# How well do counted photons fix a lifetime?

## Premises and dimensions

**Student:** I want one lifetime for every 10 ms bin in the photon trajectory of a single CdSe dot. If I can time each photon as finely as I like, why should the precision have a limit?

**Lecturer:** Because the delay of each photon is itself random. Let us fix the premises. A bin contains $N$ photons, each with a delay $t$ measured from the latest excitation pulse and recorded in a window $0\le t<T$. The delays are independent. The decay is a single exponential whose lifetime $\tau$ stays constant during the bin. The pulse and the detector response are instantaneous, and there is no background. We take $N$ as given and estimate $\tau$ from the delays alone. Normalised on the window, their density is

$$p(t)=\frac{e^{-t/\tau}}{\tau\,(1-e^{-x})},\qquad x=\frac{T}{\tau}.\tag{1}$$

**Student:** I have three times: $\tau$, $T$ and the bin duration $\Delta$. Any ratio of them could enter.

**Lecturer:** $\Delta$ is absent from (1), so it acts through $N$. The variance of a lifetime has the dimension of time squared, and the remaining dimensionless quantities are $N$ and $x$. A bound built from (1) therefore has the form $\tau^2 f(N,x)$. Stretching $\tau$ and $T$ by a common factor at fixed $N$ leaves the relative precision unchanged.

## The bound

**Student:** Dimensions leave $f$ open. What fixes it?

**Lecturer:** The first two moments of the delay. Put $k=1/\tau$ and $Z=\int_0^T e^{-kt}dt=(1-e^{-kT})/k$. The mean delay is $m=-\partial_k\ln Z$ and the variance is $\partial_k^2\ln Z$, which gives

$$m=\tau\left[1-\frac{x}{e^x-1}\right],\qquad \operatorname{var}t=\tau^2g(x),\tag{2}$$

$$g(x)=1-\frac{x^2e^x}{(e^x-1)^2}=1-\left(\frac{x/2}{\sinh(x/2)}\right)^2 .$$

Since $\sinh z/z$ increases from 1 without limit, $g$ rises monotonically from 0 to 1.

Next, $\ln p=-kt-\ln Z$ gives $\partial_k\ln p=m-t$, and $dk/d\tau=-1/\tau^2$. The score, meaning the derivative of the log-likelihood of all $N$ delays with respect to $\tau$, is then

$$S=\frac{N(\bar t-m)}{\tau^2},\tag{3}$$

where $\bar t$ is the average of the recorded delays. Its mean is zero. Its variance, the Fisher information, is $Ng/\tau^2$, because the variances of independent delays add.

**Student:** That describes the likelihood. I could choose an estimator that ignores the likelihood.

**Lecturer:** Take any estimator $\hat\tau$ of finite variance. Differentiate its mean under the integral sign, noting that the limits do not depend on $\tau$. You get $d\langle\hat\tau\rangle/d\tau=\operatorname{cov}(\hat\tau,S)$, and the Cauchy–Schwarz inequality gives

$$\operatorname{var}\hat\tau\ \ge\ \left(\frac{d\langle\hat\tau\rangle}{d\tau}\right)^2\frac{\tau^2}{Ng(x)}.\tag{4}$$

Call the estimator locally unbiased if, at the lifetime in question, its mean equals $\tau$ and has unit slope. For such an estimator (4) becomes the Cramér–Rao bound

$$\operatorname{var}\hat\tau\ \ge\ \sigma^2=\frac{\tau^2/N}{1-x^2e^x/(e^x-1)^2}.\tag{5}$$

So $f=1/(Ng)$. I shall write $\varepsilon=\sigma/\tau=1/\sqrt{Ng}$ for the relative bound.

## Short and long windows

**Student:** At fixed $N$ a short window loses no photons. Why should it cost anything?

**Lecturer:** For $x\ll1$ the density is nearly flat, $Tp=1-(t-T/2)/\tau+O(x^2)$, and the lifetime shows up as a slight tilt. Use $(z/\sinh z)^2=1-z^2/3+z^4/15-\dots$ with $z=x/2$:

$$g=\frac{x^2}{12}-\frac{x^4}{240}+\dots,\qquad \sigma^2=\frac{\tau^2}{N}\left[\frac{12}{x^2}+\frac35+O(x^2)\right].\tag{6}$$

The leading term is $12\tau^4/(NT^2)$, so halving a short window calls for four times as many photons. For the rate $k$ the bound is $\sigma^2/\tau^4$, which tends to $12/(NT^2)$: the window sets the precision of the rate, whatever the lifetime.

For $x\gg1$, use $e^x/(e^x-1)^2=e^{-x}(1+2e^{-x}+\dots)$:

$$\sigma^2=\frac{\tau^2}{N}\left[1+x^2e^{-x}+O(x^4e^{-2x})\right].\tag{7}$$

The window drops out in the limit, and $\varepsilon\to1/\sqrt N$.

**Student:** The tail beyond the window holds a fraction $e^{-x}$ of the decay. Your correction is $x^2$ times that.

**Lecturer:** The information is proportional to the variance of the delay, and late photons lie far from the mean. In an unbounded window the tail contributes

$$\int_x^\infty(v-1)^2e^{-v}\,dv=(x^2+1)\,e^{-x}$$

to $\operatorname{var}t/\tau^2$, with $v=t/\tau$. Cutting it off removes this amount. Renormalising what remains gives back $e^{-x}$, and the shift of the mean enters at second order in $e^{-x}$. The net loss is $x^2e^{-x}$.

The variance factor $N\sigma^2/\tau^2=1/g$, which depends on $x$ alone, is plotted here together with the expansions (6) and (7). At the vertical line, where the variance is twice its long-window limit, the short-window form is only 2.6 % low, but in longer windows it heads for $3/5$ instead of 1. The long-window form is 27 % low at that line and joins the full bound only further out, falling short by 0.8 % at $x=6$.

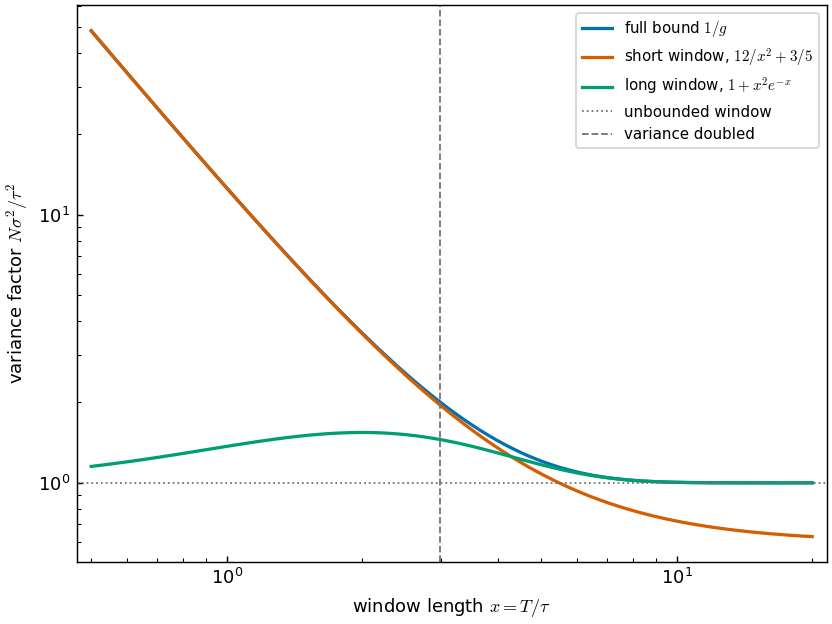

**Student:** Where does one regime hand over to the other?

**Lecturer:** The leading terms of $1/g$, namely $12/x^2$ and 1, meet at $x=\sqrt{12}$, or 3.46. Solving $g=1/2$ puts the doubling of the variance at $x=$ 2.98. For $\sigma$ to come within 1 % of its long-window limit you need $x\ge$ 8.11. Here is the variance factor $N\sigma^2/\tau^2=1/g$ beside the two expansions.

| $x$ | $1/g$ | $12/x^2+3/5$ | $1+x^2e^{-x}$ |
|---|---|---|---|
| 1 | 12.6 | 12.6 | 1.37 |
| 2 | 3.62 | 3.60 | 1.54 |
| 3 | 1.99 | 1.93 | 1.45 |
| 5 | 1.21 | 1.08 | 1.17 |
| 8 | 1.02 | 0.787 | 1.02 |

## The dot: pulse period and bin duration

**Student:** My window is the pulse period. An excitation that outlasts it emits in a later period. Doesn't that spoil (1)?

**Lecturer:** Model the dot as a two-level emitter. A pulse excites it with probability $q$ if it is in the ground state and leaves it unchanged if it is excited. Each decay yields a detected photon with probability $\eta$. Exponential decay has no memory, so a surviving excitation behaves like a fresh one. Given a decay in some period, its delay from the latest pulse has the density (1), independently of earlier delays.

The survivors do change the count. In the steady state, the probability $P$ of being excited just after a pulse obeys $P=q+(1-q)Pe^{-x}$. There are $P(1-e^{-x})$ decays per period and $\Delta/T$ periods per bin, so the mean count is

$$N=\frac{\eta q\Delta}{T}\,\frac{1}{1+q/(e^x-1)}.\tag{8}$$

I evaluate the bound for a bin that holds this mean count.

**Student:** What does that give for a period of 100 ns?

**Lecturer:** Assume $\tau=$ 20 ns, $q=$ 0.1 and $\eta=$ 0.05. These are parameters of a model dot, and the results belong to that model and not to CdSe as a material. Then $x=$ 5, $g=$ 0.829, and a bin of 10 ms holds 500 photons. The bound is $\sigma=$ 0.983 ns, or 4.91 % of the lifetime. The same photons in an unbounded window would give 0.895 ns.

**Student:** Then I should lengthen the period.

**Lecturer:** At fixed $q$ that costs you pulses. Insert (8) into (5):

$$\varepsilon^2=\frac{\tau}{\eta q\Delta}\,H(x),\qquad H(x)=\frac{x}{g(x)}\left[1+\frac{q}{e^x-1}\right].\tag{9}$$

Expanding as before,

$$H=\frac{12q}{x^2}+\frac{12-6q}{x}+O(1)\quad(x\ll1),$$

$$H=x\left[1+(x^2+q)e^{-x}+\dots\right]\quad(x\gg1).$$

For weak excitation there are three regimes. When $x\gg1$, the variance grows as $x$ because pulses are scarce. When $q\ll x\ll1$, it goes as $12/x$: the count grows as $1/x$, but the information per photon falls as $x^2$. When $x\ll q$, the dot is saturated, the count levels off at $\eta\Delta/\tau$, and the variance goes as $12q/x^2$.

$H$ diverges at both ends, so it has a minimum between them. For $q\to0$ the condition is $xg'=g$, with the prime denoting $d/dx$, and the root is $x=$ 3.82. For our $q$, numerical minimisation gives $x=$ 3.85, a period of 76.9 ns, and $\varepsilon=$ 4.80 %. The best period is shorter than yours.

**Student:** Suppose a nonradiative channel opens and the dot dims. The lifetime shortens and $x$ grows, so the bound ought to improve.

**Lecturer:** In absolute terms it does. Keep the radiative rate fixed, so that the quantum yield, and with it $\eta$, is proportional to $\tau$. In a long window (8) then gives $N\propto\tau$, so $\sigma\propto\tau^{1/2}$ while $\varepsilon\propto\tau^{-1/2}$. Assume a dim state with a lifetime of 2 ns. At your period it delivers 50 photons per bin. The bound $\sigma$ falls to 0.283 ns, but $\varepsilon$ rises to 14.1 %.

**Student:** I can recover that with longer bins.

**Lecturer:** Provided the lifetime stays constant throughout the bin. Write (9) as $\varepsilon=\sqrt{\Delta_1/\Delta}$, with $\Delta_1=\tau H/(\eta q)$. For bins shorter than $\Delta_1$, the bound $\sigma$ exceeds the lifetime itself. This crossover lies at 0.0241 ms in the bright state and at 0.200 ms in the dim state. A relative error of 5 % requires at least 9.65 ms in the bright state and 80 ms in the dim one.

## Many photons and few

**Student:** I think I can beat your bound. By (2), the plain average $\bar t$ has variance $\tau^2g/N$. Since $g<1$, that is below (5).

**Lecturer:** Its mean is $m$, and differentiating (2) gives $dm/d\tau=g$. Put that slope into (4): the right side becomes $\tau^2g/N$, so $\bar t$ meets (4) with equality. Its scatter is small because it responds weakly to the lifetime. It also has the bias

$$m-\tau=-\frac{\tau x}{e^x-1}.$$

As $x\to\infty$ the bias vanishes and the slope tends to 1. In an unbounded window the mean arrival time is therefore unbiased and attains $\tau^2/N$ for every $N$, down to a single photon.

**Student:** Then how long must the window be before I can just average?

**Lecturer:** That depends on $N$, because the scatter shrinks with more photons while the bias stays. They are equal when $x/(e^x-1)=\sqrt{g/N}$. For large $N$ this reduces to $xe^{-x}=N^{-1/2}$. Take logarithms and iterate once:

$$x_N=L+\ln L+o(1),\qquad L=\tfrac12\ln N.$$

Bias dominates below $x_N$ and scatter above it. For our bright state the full equation gives $x_N=$ 4.79. At your period the average falls short by 0.678 ns and scatters by 0.815 ns. Its root-mean-square error is 1.06 ns, which is larger than $\sigma$.

**Student:** So I remove the bias and have an estimator that is unbiased for every lifetime.

**Lecturer:** In a finite window no such estimator exists. As $\tau\to\infty$, the density (1) tends uniformly to $1/T$. The mean of any integrable estimator then tends to its average over uniformly distributed delays. That is a finite number, so the mean cannot keep up with $\tau$. This is why (5) was stated for local unbiasedness.

You can approach the bound by maximum likelihood. Setting (3) to zero gives $m(\hat\tau)=\bar t$. Since $m$ rises monotonically from 0 to $T/2$, there is one finite solution whenever $0<\bar t<T/2$. Put $d=\bar t-m(\tau)$ and invert the Taylor series of $m$, using $dm/d\tau=g$ and $d^2m/d\tau^2=-xg'/\tau$:

$$\hat\tau-\tau=\frac{d}{g}+\frac{xg'}{2\tau g^3}\,d^2+\dots\tag{10}$$

By the central limit theorem, $d$ becomes normal with variance $\tau^2g/N$ at large $N$. The limiting distribution of $\hat\tau$ is thus normal with variance $\tau^2/(Ng)$, which is the bound.

**Student:** "Large $N$" compared with what?

**Lecturer:** Average the quadratic term of (10). It shifts the estimate by

$$\frac{\tau xg'}{2Ng^2}=\tau\,\varepsilon^2\,\frac{xg'}{2g}.$$

The factor $xg'/(2g)$ tends to 1 for a short window and to 0 for a long one. The shift is of order $\varepsilon^2$ and the scatter of order $\varepsilon$, so the expansion parameter is $\varepsilon$, and large means $N\gg1/g$. For the bright state $1/g=$ 1.21, and the shift is 0.0152 ns.

In a short window the crossover is at $N=12/x^2$. There $T/2-m\simeq Tx/12$, while the standard deviation of $\bar t$ is $T/\sqrt{12N}$ to leading order. The threshold $\bar t=T/2$ therefore lies $x\sqrt{N/12}\simeq1/\varepsilon$ standard deviations above the mean. With fewer than $12/x^2$ photons, an upward fluctuation of one standard deviation leaves the likelihood with no maximum at finite positive $\tau$.

## Narrow and wide timing channels

**Student:** You granted me arbitrarily fine timing. If I record a channel number for each photon, there is another time scale.

**Lecturer:** Divide the window into $M$ equal channels of width $w$. The new dimensionless parameter is $y=w/\tau=x/M$. Write $t=jw+u$, with $j=0,\dots,M-1$ and $0\le u<w$. The exponential factorises as $e^{-jy}e^{-u/\tau}$, so $j$ and $u$ are independent, and $u$ has the density (1) with window $w$. Variances add, so $\operatorname{var}(jw)=\tau^2[g(x)-g(y)]$.

The probability of channel $j$ is proportional to $e^{-kjw}$, so the steps leading to (3) and (5) hold with $jw$ in place of $t$:

$$\sigma_w^2=\frac{\tau^2}{N\,[g(x)-g(y)]}.\tag{11}$$

For narrow channels, (6) shows that $g(x)$ is reduced by $y^2/12-y^4/240+\dots$ If the window is short as well, the fraction of information lost tends to $1/M^2$. Two channels then keep three quarters of it, and a single channel keeps none.

**Student:** A quadratic loss sounds harmless. When does it become serious?

**Lecturer:** In an unbounded window the retained fraction is $1-g(y)$. It falls to one half at $y=$ 2.98, the same crossover as before. For $y\gg1$ it is $y^2e^{-y}(1+2e^{-y}+\dots)$, since all but a fraction $e^{-y}$ of the photons land in the first channel.

Take 10 channels of 10 ns. The bright state has $y=$ 0.500, and its $\sigma$ grows by a factor of 1.013. The dim state has $y=$ 5, beyond the crossover, and its $\sigma$ grows by a factor of 2.42. The shortest lifetime you want to resolve sets the channel width.

## Weak and strong background

**Student:** That leaves the premise of no background. How small must a background be for (5) to survive?

**Lecturer:** Return to fine timing. Let each of the $N$ counts be background with a known probability $\beta$, independent of $\tau$, and let the background be uniform over the window. The density becomes $(1-\beta)p+\beta/T$. Its derivative with respect to $\tau$ is $(1-\beta)ps$, where $s=(t-m)/\tau^2$. The information per count is the integral of the squared derivative divided by the density, so $g$ in (5) is replaced by

$$G=(1-\beta)\,\tau^2\int_0^T\frac{p\,s^2}{1+r}\,dt,\qquad r(t)=\frac{\beta}{(1-\beta)\,Tp(t)}.\tag{12}$$

Here $r$ is the ratio of background to signal at delay $t$. Using $1/(1+r)\ge1-r$ gives

$$G\ge g-\beta\,(g+K),\qquad K=\frac{x^2}{12}+\left(\frac x2-\frac m\tau\right)^2,\tag{13}$$

where $K$ is the average of $\tau^2s^2$ over a uniform distribution. The two sides agree to first order in $\beta$. Thus $\beta\ll g/(g+K)$ is sufficient for (5) to hold with a small relative correction.

**Student:** You expanded in $r$, but $r$ grows exponentially across the window.

**Lecturer:** The inequality holds for any $r$. The power series in $r$ converges throughout the window when $r(T)<1$. Since $Tp(T)=x/(e^x-1)$, that requires

$$\beta<\beta_c=\frac{x}{e^x-1+x}.$$

Above this crossover, background outweighs signal at the end of the window. In the opposite limit, $\beta\to1$, write the density as $[1+(1-\beta)(Tp-1)]/T$ and expand:

$$G=(1-\beta)^2\,\tau^2T\int_0^T p^2s^2\,\bigl[1-(1-\beta)(Tp-1)+\dots\bigr]\,dt .$$

At a fixed total count, $\sigma$ then diverges as $1/(1-\beta)$.

For the bright model dot, $g/(g+K)$ is 15.7 % and $\beta_c$ is 3.28 %. With an assumed background fraction of 1 %, numerical integration of (12) gives $G=$ 0.782, against the lower limit 0.777 from (13). At the same total count, the bound on the lifetime in one 10 ms bin rises from 0.983 ns to 1.01 ns.